\section*{Weibull slope of a gate oxide with pre-existing defects}

\subsection*{Premises and conventions}

The system is a model of a thin low-temperature SiO$_2$ gate oxide in a thin-film transistor. Its breakdown is described by cell percolation under the following premises.

\begin{enumerate}
\item The oxide, of gate area $A$ and thickness $d$, is divided into cubic cells of edge $a$. They form $N=A/a^2$ columns of $n=d/a$ cells each, with $N$ and $n$ whole numbers.
\item The cells fill with defects independently of one another and with the same statistics. A filled cell stays filled.
\item The device is broken as soon as at least one column is filled from gate to channel.
\item At stress time $t$ a cell is filled with probability
\begin{equation}
p(t)=p_0+g(t),\qquad g(t)=\left(\frac{t}{\tau}\right)^{\alpha},\qquad p_0,\tau,\alpha>0 .
\label{eq:p}
\end{equation}
Here $p_0$ is the probability that the cell was filled before stress, and $g$ is the probability that it was empty at $t=0$ and has been filled since.
\item The occupancy is small, $p\ll1$, so that $p^n\ll1$.
\end{enumerate}

$F(t)$ is the fraction of devices broken at time $t$, with those broken at $t=0$ included. The Weibull ordinate is $W=\ln[-\ln(1-F)]$ with natural logarithms, and the local Weibull slope is $\beta=dW/d\ln t$.

\subsection*{Statement}

The broken fraction, the local slope and the fraction broken at time zero are
\begin{equation}
F=1-\exp(-Np^n),\qquad
\beta=\alpha n\left(1-\frac{p_0}{p}\right),\qquad
F_0=1-\exp(-Np_0^n).
\label{eq:main}
\end{equation}

The slope starts from zero at $t=0$ and rises with time. It reaches half of $\alpha n$ when $p=2p_0$, which is at $t=\tau p_0^{1/\alpha}$. It approaches $\alpha n$ when $p_0\ll p\ll1$.

If the devices broken at time zero are removed and the fraction $F_s$ is counted among the survivors, the slope becomes
\begin{equation}
\beta_s=\alpha n\,\frac{1-p_0/p}{1-(p_0/p)^n},
\label{eq:surv}
\end{equation}
which starts from $\alpha$ instead of zero.

\subsection*{Proof}

\paragraph{Broken fraction.} A column is completely filled with probability $x=p^n$, because its $n$ cells are independent. The device is intact if none of its $N$ columns is filled, so
\begin{equation}
1-F=(1-x)^N,\qquad -\ln(1-F)=-N\ln(1-x).
\label{eq:exact}
\end{equation}
Since $-\ln(1-x)=\int_0^x du/(1-u)$, and the integrand lies between $1$ and $1/(1-x)$,
\begin{equation}
x<-\ln(1-x)<\frac{x}{1-x}\qquad(0<x<1).
\label{eq:bound}
\end{equation}
For $x\ll1$ the two bounds merge and $-\ln(1-F)=Np^n$. This is the first part of (\ref{eq:main}); setting $t=0$ gives the third.

\paragraph{Slope.} From (\ref{eq:exact}), $W=\ln N+\ln[-\ln(1-x)]$. From (\ref{eq:p}), $dp/d\ln t=\alpha g=\alpha(p-p_0)$, hence $d\ln x/d\ln t=\alpha n(1-p_0/p)$. The chain rule gives
\begin{equation}
\frac{dW}{d\ln t}=K(x)\,\alpha n\left(1-\frac{p_0}{p}\right),\qquad
K(x)=\frac{x}{-(1-x)\ln(1-x)} .
\label{eq:K}
\end{equation}
By (\ref{eq:bound}), $1<K<1/(1-x)$. For $x\ll1$ the factor $K$ tends to 1, which proves the second part of (\ref{eq:main}). The formula for $\beta$ is thus low by a relative amount smaller than $x/(1-x)$.

\paragraph{Survivors.} A filled column stays filled, so a device intact at $t$ was also intact at $t=0$. Therefore $1-F_s=(1-F)/(1-F_0)$ and
\begin{equation}
-\ln(1-F_s)=N\left(p^n-p_0^n\right).
\label{eq:Fs}
\end{equation}
The logarithmic derivative of the right-hand side is $n p^{n-1}\alpha(p-p_0)/(p^n-p_0^n)$, which is (\ref{eq:surv}). With $\rho=p_0/p$ the geometric sum gives $\beta_s=\alpha n/(1+\rho+\dots+\rho^{n-1})$. At $t=0$, where $\rho=1$, this equals $\alpha$. $\blacksquare$

\subsection*{Question of response}

The reference device has a square gate of side 10000 nm and an oxide thickness of 6 nm. The assumed model parameters are a cell edge of 1 nm, an initial occupancy $p_0=$ 0.01 and a growth exponent $\alpha=$ 0.5. Thus $n=$ 6 and $N$ is 100 million. The slope $\beta_F$ and the time $t_F$ are read at the fixed broken fraction $F=$ 0.1.

How do $F_0$, $\beta_F$ and $t_F$ respond to each of these changes, with all other parameters kept?

\begin{enumerate}
\item The initial occupancy $p_0$ is doubled.
\item The gate area is multiplied by $k=$ 10.
\item The oxide thickness is raised to 8 nm.
\item The time constant $\tau$ is halved.
\item In the device of change 1, the samples broken at time zero are removed, and $F$ is counted among the survivors.
\end{enumerate}

\subsection*{Answer by reasoning}

Let $\Lambda=-\ln(1-F)$. Inverting (\ref{eq:main}) and (\ref{eq:p}) gives the occupancy and time at which $F$ is reached:
\begin{equation}
p_F=\left(\frac{\Lambda}{N}\right)^{1/n},\qquad
t_F=\tau\,(p_F-p_0)^{1/\alpha},\qquad
\beta_F=\alpha n\left(1-\frac{p_0}{p_F}\right).
\label{eq:fixed}
\end{equation}
A positive $t_F$ requires $p_F>p_0$, which is the same condition as $F>F_0$. As long as no devices are removed, the slope is set by the prefactor $\alpha n$ and the ratio $\rho_F=p_0/p_F$, the share of the required defects that was present before stress.

\paragraph{Change 1: more initial defects.} The required occupancy $p_F$ does not contain $p_0$. A larger part of it is now supplied in advance, so $t_F$ and $\beta_F$ both fall. The slope drops by $\alpha n\rho_F$. The exponent $Np_0^n$ in $F_0$ grows by the factor $2^n$, so $F_0$ rises.

\paragraph{Change 2: larger gate.} More columns compete, so the fraction $F$ is reached at the lower occupancy $k^{-1/n}p_F$. The initial defects are a larger share of it, and $\beta_F$ falls. The time changes by the factor
\begin{equation}
\frac{t_F'}{t_F}=\left(\frac{k^{-1/n}-\rho_F}{1-\rho_F}\right)^{1/\alpha}<k^{-1/(\alpha n)} .
\label{eq:area}
\end{equation}
The inequality holds because $k^{-1/n}-\rho_F<k^{-1/n}(1-\rho_F)$ for $k>1$. Its right-hand side is the factor for $p_0=0$. Initial defects therefore strengthen the loss of lifetime with area, and they make the slope at fixed $F$ depend on area, which it does not do for $p_0=0$. The exponent in $F_0$ grows by the factor $k$.

\paragraph{Change 3: thicker oxide.} Since $\Lambda/N<1$, a larger $n$ raises $p_F$. The slope gains twice: through the prefactor $\alpha n$ and through the smaller share $\rho_F$. It must rise by more than the ratio of the thicknesses. The time $t_F$ rises too, and $F_0$ falls, because $p_0^n$ acquires further factors $p_0<1$.

\paragraph{Change 4: faster generation.} Neither $p_F$ nor $p_0$ contains $\tau$. Hence $F_0$ and $\beta_F$ stay as they were, and $t_F$ is halved. The answer is different if the slope is read at the old time $t_F$ instead of at the old fraction $F$: there $g$ has grown by $2^\alpha$, the share of initial defects is smaller, and the slope is higher.

\paragraph{Change 5: removal of broken samples.} By (\ref{eq:Fs}) the survivors reach $F$ at $p_s=(p_0^n+\Lambda/N)^{1/n}$, which is larger than $p_F$. They need more time. Their slope is higher for two reasons: $1-p_0/p_s$ exceeds $1-p_0/p_F$, and the denominator in (\ref{eq:surv}) is smaller than 1.

\subsection*{Answer by calculation}

For the reference device (\ref{eq:fixed}) gives $p_F=$ 0.0319 and $\rho_F=$ 0.313. The table lists the results; times are divided by $t_F$ of the reference device, so that no value of $\tau$ is needed.

\begin{center}
\begin{tabular}{lrrr}
\hline
Device & $F_0$ (parts per million) & slope at $F$ & relative time \\
\hline
Reference & 100.00 & 2.06 & 1 \\
1: $p_0$ doubled & 6379.56 & 1.12 & 0.295 \\
2: larger area & 999.50 & 1.62 & 0.287 \\
3: thicker oxide & 0.01 & 3.47 & 8.94 \\
4: $\tau$ halved & 100.00 & 2.06 & 0.500 \\
5: change 1, survivors & 0 & 1.21 & 0.311 \\
\hline
\end{tabular}
\end{center}

\paragraph{Change 1.} The slope falls by $\alpha n\rho_F=$ 0.940, from 2.06 to 1.12. The limit $\alpha n=$ 3 is the same for both devices, so the drop comes entirely from the initial defects.

\paragraph{Change 2.} The time factor is 0.287, against 0.464 for the same change of area at $p_0=0$. An area projection with the constant slope $\alpha n$ would overestimate the lifetime of the larger gate by the factor 1.62.

\paragraph{Change 3.} The slope rises by the factor 1.68, while the thickness rises by 1.33. The remaining factor, 1.26, is due to the smaller share of initial defects.

\paragraph{Change 4.} At the fixed fraction the slope stays at 2.06. At the fixed time it rises to 2.27.

\paragraph{Change 5.} Removal raises the slope from 1.12 to 1.21 and the relative time from 0.295 to 0.311. The slope remains below the 2.06 of the reference device: the samples with a complete path are gone, but the survivors keep their partly filled columns.

The plot below shows the Weibull ordinate $W$ against time for the reference device and for doubled $p_0$, before and after removal, with the gate area, the thickness of 6 nm and $\alpha=$ 0.5 held fixed; for the survivors, $W$ is formed with $F_s$. Without removal the curves flatten towards early times, where the devices broken at time zero dominate. Removal bends the curve downwards there, but at $F=$ 0.1 it has almost rejoined the curve of the unsorted devices and is still less steep than the reference.

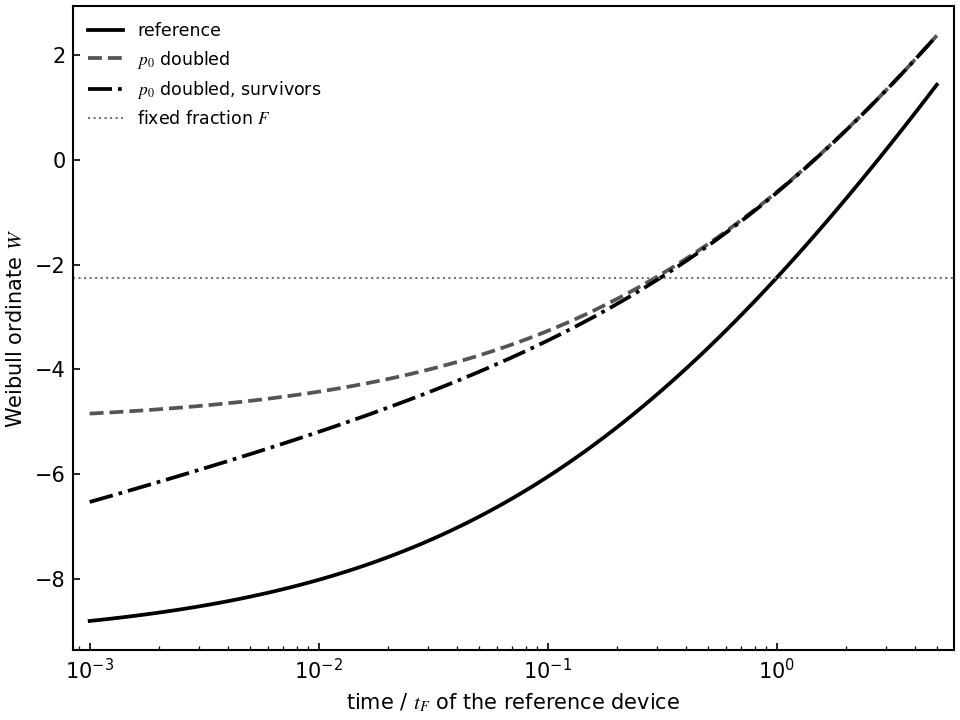

The largest $p^n$ in these cases belongs to change 4 at fixed time and is 4.7 parts per billion. By the bounds on $K$, this also limits the relative error of the slopes in the unsorted populations, up to the factor $1/(1-p^n)$. All values are those of the model with the assumed parameters.